Dear colleague,

For your thyristor held between its holding and switching voltages, the stationary drift-diffusion equations with Shockley-Read-Hall recombination have at least one bounded weak solution. I prove this with the Gummel map, which solves Poisson's equation and then each continuity equation separately. The same proof encloses the potentials between explicit bounds, and every bounded steady state at the given bias turns out to be a fixed point of this one map.

## Premises and conventions

The device occupies a bounded Lipschitz domain $\Omega$ in one, two or three dimensions. Its contacts $\Gamma_i$ are finitely many closed boundary pieces of positive measure, at positive distances from each other. The rest of the boundary is insulating: the normal components of both currents and of the electric displacement vanish there.

The temperature $T$ and the intrinsic density $n_i$ are constant. Potentials are measured in $U_T=k_BT/q$, with $q>0$ the elementary charge, and densities in $n_i$. Boltzmann statistics read
$$n=e^{\psi-\varphi_n}=e^{\psi}u,\qquad p=e^{\varphi_p-\psi}=e^{-\psi}v,\qquad u=e^{-\varphi_n},\quad v=e^{\varphi_p}.$$

The net doping $C$ (donors minus acceptors) is bounded, with essential infimum $C_-$ and supremum $C_+$, and it has a constant value $C_i$ near contact $i$. The permittivity $\epsilon$, the mobilities $\mu_n,\mu_p$ and the lifetimes $\tau_n,\tau_p$ are given measurable functions of position, each lying between two positive constants. The trap densities $n_1,p_1$ are positive constants with $n_1p_1=1$. There is no avalanche generation.

With the Einstein relation $D_{n,p}=\mu_{n,p}U_T$ the current densities are
$$J_n=qn_iD_n(\nabla n-n\nabla\psi)=qn_iD_ne^{\psi}\nabla u,$$
$$J_p=-qn_iD_p(\nabla p+p\nabla\psi)=-qn_iD_pe^{-\psi}\nabla v.$$
The second form of each follows from the product rule. Put $\kappa=\epsilon U_T/(qn_i)$. The steady state then obeys
$$-\nabla\cdot(\kappa\nabla\psi)=e^{-\psi}v-e^{\psi}u+C,$$
$$\nabla\cdot(D_ne^{\psi}\nabla u)=r,\qquad \nabla\cdot(D_pe^{-\psi}\nabla v)=r,$$
$$r=\frac{uv-1}{Q},\qquad Q=\tau_p(e^{\psi}u+n_1)+\tau_n(e^{-\psi}v+p_1).$$

Contact $i$ is ohmic and neutral at the finite applied potential $V_i$:
$$\varphi_n=\varphi_p=V_i,\qquad \psi=V_i+\operatorname{asinh}(C_i/2).$$
The second condition solves $e^{-(\psi-V_i)}-e^{\psi-V_i}+C_i=0$. I put the zero of potential midway between the largest and smallest $V_i$, and define
$$K=\tfrac12(\max_iV_i-\min_iV_i),\qquad |V_i|\le K.$$

Because the contacts are separated, their data extend to Lipschitz functions $\psi_D$ and $V_D$ on $\Omega$ with $|V_D|\le K$. Set $u_D=e^{-V_D}$ and $v_D=e^{V_D}$. Let $H$ be the space of functions in $H^1(\Omega)$ that vanish on all contacts. Poincaré's inequality holds on $H$. Weak solutions take their contact values through $\psi-\psi_D,\ u-u_D,\ v-v_D\in H$, and test functions come from $H$. I write $\|\cdot\|$ for the $L^2$ norm and $w^+=\max(w,0)$.

## The set and the map

Let
$$M=\{(a,b)\in L^2(\Omega)^2:\ e^{-K}\le a,b\le e^{K}\ \text{almost everywhere}\}.$$
This set is nonempty, convex, closed and bounded. Given an old pair $(a,b)\in M$ for $(u,v)$, the map does the following.

1. It solves Poisson's equation for $\psi$ with $u=a$, $v=b$.
2. With this $\psi$ and $Q=Q(\psi,a,b)$, it solves two separate linear problems for the new $u$ and $v$:
$$\nabla\cdot(D_ne^{\psi}\nabla u)=\frac{bu-1}{Q},\qquad \nabla\cdot(D_pe^{-\psi}\nabla v)=\frac{av-1}{Q}.$$

The new pair is $S(a,b)=(u,v)$. At a fixed point $a=u$ and $b=v$, so both right-hand sides become the full rate $r$, and the steady-state equations hold.

## Step 1: Poisson's equation

Define
$$\alpha=-K+\operatorname{asinh}(C_-/2),\qquad \beta=K+\operatorname{asinh}(C_+/2),$$
and $g(x,s)=ae^{s}-be^{-s}-C$. To keep the exponentials finite, first replace $g(x,s)$ by $\bar g(x,s)=g(x,\min(\max(s,\alpha),\beta))$. This function is bounded and nondecreasing in $s$. With $G(x,s)=\int_0^s\bar g(x,t)\,dt$, consider
$$F(\psi)=\int_\Omega\left[\tfrac12\kappa|\nabla\psi|^2+G(x,\psi)\right]dx\quad\text{on }\psi_D+H.$$
$G$ is convex in $s$ and grows at most linearly. The gradient term is strictly convex on $\psi_D+H$ and, by Poincaré's inequality, dominates linear growth. Hence $F$ is continuous, strictly convex and coercive, and has one minimiser, which satisfies
$$\int\kappa\nabla\psi\cdot\nabla w+\int\bar g(x,\psi)\,w=0\quad\text{for all }w\in H.$$

Take $w=(\psi-\beta)^+$. It belongs to $H$ because the contact values of $\psi$ do not exceed $\beta$. Where $w>0$,
$$\bar g=ae^{\beta}-be^{-\beta}-C\ge e^{\beta-K}-e^{K-\beta}-C_+=2\sinh(\beta-K)-C_+=0.$$
Therefore $\int\kappa|\nabla w|^2\le0$, so $w=0$ and $\psi\le\beta$.

Next take $w=(\alpha-\psi)^+$. Where $w>0$,
$$\bar g\le e^{\alpha+K}-e^{-\alpha-K}-C_-=0,$$
and the weak equation gives $\int\kappa|\nabla w|^2=\int\bar g\,w\le0$. Thus
$$\alpha\le\psi\le\beta,$$
and the truncation has no effect on the solution. Since $g$ is increasing in $s$, the same two tests apply to any bounded solution of the original equation. Such a solution also solves the truncated problem, so the bounded solution is unique.

## Step 2: the continuity equations

The bounds on $\psi,a,b$ give constants $0<\delta_*\le\delta^*$ and $Q_*>0$, the same for all of $M$, with
$$\delta_*\le D_ne^{\psi},\,D_pe^{-\psi}\le\delta^*,\qquad Q\ge Q_*.$$
The electron problem in weak form is
$$\int D_ne^{\psi}\nabla u\cdot\nabla w+\int\frac{bu-1}{Q}\,w=0\quad\text{for all }w\in H.$$
Its bilinear part is bounded, and it is coercive because $b/Q>0$. The Lax-Milgram theorem gives one solution $u\in u_D+H$.

Test with $w=(u-e^{K})^+\in H$. Where $w>0$, we have $bu-1\ge e^{-K}e^{K}-1=0$, so $\int D_ne^{\psi}|\nabla w|^2\le0$ and $u\le e^{K}$.

Test with $w=(e^{-K}-u)^+\in H$. Where $w>0$, we have $bu-1\le e^{K}e^{-K}-1=0$, so
$$\int D_ne^{\psi}|\nabla w|^2=\int\frac{bu-1}{Q}\,w\le0,$$
and $u\ge e^{-K}$. Exchanging the roles of $a$ and $b$, and of $e^{\psi}$ and $e^{-\psi}$, gives the same bounds for $v$. Hence $S(M)\subset M$.

## Step 3: compactness

Test the electron problem with $u-u_D$. On $M$ we have $|bu-1|\le e^{2K}-1$ and $|u-u_D|\le2\sinh K$. With $X=\|\nabla u\|$ this yields
$$X^2\le AX+B,\qquad A=\frac{\delta^*}{\delta_*}\|\nabla u_D\|,\qquad B=\frac{2|\Omega|(e^{2K}-1)\sinh K}{\delta_*Q_*}.$$
Since $AX\le\frac12A^2+\frac12X^2$, it follows that $X^2\le A^2+2B$. The bound for $v$ has the same form with $v_D$ in place of $u_D$. So $S(M)$ is bounded in $H^1$, and by Rellich's theorem it is relatively compact in $L^2$.

## Step 4: continuity

Let $(a_k,b_k)\to(a,b)$ in $L^2$, all in $M$, with potentials $\psi_k$ and $\psi$. Subtract the two Poisson equations and test with $\psi_k-\psi$:
$$\int\kappa|\nabla(\psi_k-\psi)|^2+\int\left[a_k(e^{\psi_k}-e^{\psi})-b_k(e^{-\psi_k}-e^{-\psi})\right](\psi_k-\psi)$$
$$=-\int\left[(a_k-a)e^{\psi}-(b_k-b)e^{-\psi}\right](\psi_k-\psi).$$
The second integral on the left is nonnegative because each exponential is monotone. The Cauchy-Schwarz and Poincaré inequalities then give $\psi_k\to\psi$ in $H^1$.

Let $(u_k,v_k)=S(a_k,b_k)$. By Step 3, any subsequence has a further subsequence along which $u_k$ converges weakly in $H^1$, strongly in $L^2$ and almost everywhere to some $u_*\in u_D+H$, while $a_k,b_k,\psi_k$ also converge almost everywhere. For fixed $w\in H$, dominated convergence gives $D_ne^{\psi_k}\nabla w\to D_ne^{\psi}\nabla w$ in $L^2$, and the bounded recombination terms converge too. So $u_*$ solves the limiting electron problem, whose solution is unique, and $u_*=u$. Since every subsequence has a further one with this same limit, the whole sequence converges to $u$. The argument for $v_k$ is the same, and $S$ is continuous on $M$.

## Step 5: existence

Schauder's theorem states that a continuous map of a nonempty closed bounded convex subset of a Banach space into itself, with relatively compact image, has a fixed point. Steps 1 to 4 supply each condition. Therefore **a bounded weak steady state exists at every finite set of contact potentials**, with
$$-K\le\varphi_n,\varphi_p\le K,\qquad -K+\operatorname{asinh}\frac{C_-}{2}\le\psi\le K+\operatorname{asinh}\frac{C_+}{2}.$$

A uniform bar of length $L$ and constant $D_n,D_p$ shows that these bounds can be attained. With contacts at $\mp K$, take
$$\varphi_n=\varphi_p=K(2x/L-1),\qquad \psi=\varphi_n+\operatorname{asinh}(C/2).$$
The space charge and $r$ vanish, both currents are constant, and $\psi$ reaches $\alpha$ at $x=0$ and $\beta$ at $x=L$.

## What this says about several branches

Consider any steady state with bounded $\psi,\varphi_n,\varphi_p$ in $H^1$, without assuming that $(u,v)$ lies in $M$. In terms of the quasi-Fermi potentials the weak continuity equations are
$$\int D_nn\nabla\varphi_n\cdot\nabla w=\int rw,\qquad \int D_pp\nabla\varphi_p\cdot\nabla w=-\int rw.$$
Use $w_n=(\varphi_n-K)^+$ in the first and $w_p=(\varphi_p-K)^+$ in the second, and add:
$$\int D_nn|\nabla w_n|^2+\int D_pp|\nabla w_p|^2=-\int r(w_p-w_n)\le0.$$
The sign follows because $uv=e^{\varphi_p-\varphi_n}$. Thus $r$ has the sign of $\varphi_p-\varphi_n$, and $w_p-w_n$ has that sign or vanishes. So both quasi-Fermi potentials are at most $K$. The tests $(-K-\varphi_n)^+$ and $(-K-\varphi_p)^+$ give the lower bound in the same way.

Hence $(u,v)\in M$. The uniqueness of each separate solve then makes $(u,v)$ a fixed point of $S$. If your thyristor has several bounded steady states at one bias, each is a different fixed point of the same map. A contraction of $M$ has one fixed point, so at such a bias $S$ is not a contraction in any metric that makes $M$ complete. Schauder's theorem supplies existence; it does not select a branch or prove that repeated application of $S$ converges.

## Numbers for a model silicon thyristor

Take a two-terminal p-n-p-n model at 300 K with these assumed parameters:

- intrinsic density 10¹⁰ cm⁻³;
- anode p-emitter doping 10¹⁸ cm⁻³ and cathode n-emitter doping 10¹⁹ cm⁻³;
- n-base doping 10¹⁴ cm⁻³ and p-base doping 10¹⁶ cm⁻³;
- holding voltage 1 V and switching voltage 40 V.

Each layer is uniformly doped, and the other premises are those above. The applied bias is $V=$ 20 V, between the holding and switching voltages. The anode is at $+V/2$ and the cathode at $-V/2$.

The thermal voltage is $U_T=$ 25.9 mV, so $K=V/(2U_T)=$ 387. The emitters set the doping extremes: $C_+$ comes from the cathode emitter and $C_-$ from the anode emitter. In volts the results are:

| Quantity | Value (V) |
|---|---:|
| Upper bound on both quasi-Fermi potentials | 10.000 |
| Lower bound on both quasi-Fermi potentials | -10.000 |
| Upper bound on electrostatic potential | 10.536 |
| Lower bound on electrostatic potential | -10.476 |
| Electrostatic potential at anode | 9.524 |
| Electrostatic potential at cathode | -9.464 |

The density bound $n\le e^{\beta+K}$ is finite but far looser: the decimal logarithm of its value in cm⁻³ is 355, against 19 for the cathode doping. The potential bounds contain neither the lifetimes nor the mobilities. At this bias they enclose every bounded steady state of the model, whatever current it carries.

Compared with the potentials at the two contacts, the bounds on the electrostatic potential lie farther out by a margin that does not change with bias: the upper bound is 1.01 V above the anode value, and the lower bound is equally far below the cathode value. The figure shows all four against the applied bias, from the holding voltage upwards, with the temperature and the dopings fixed at the values above. The enclosure widens in step with the bias.

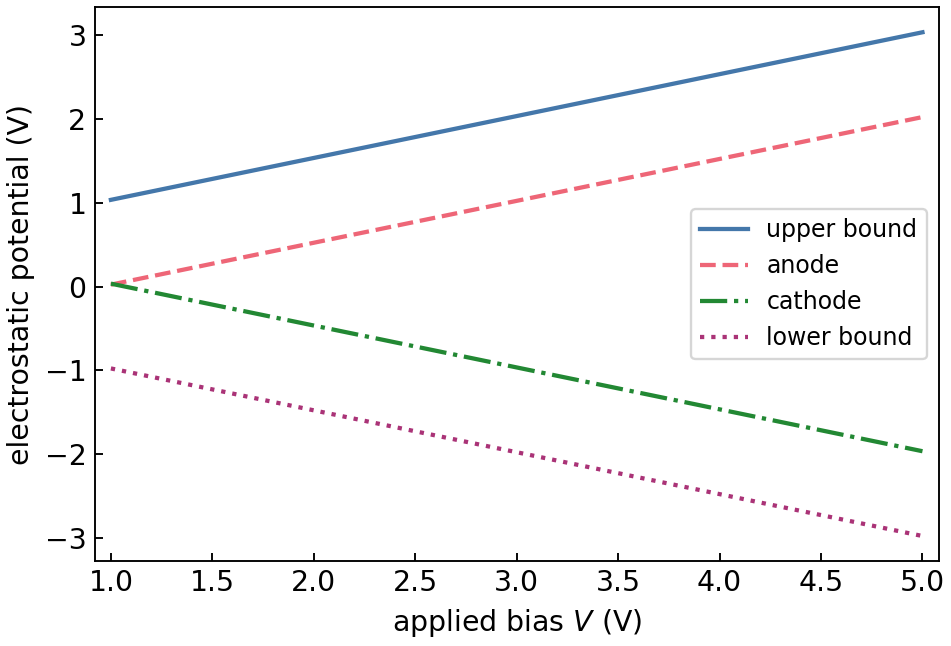

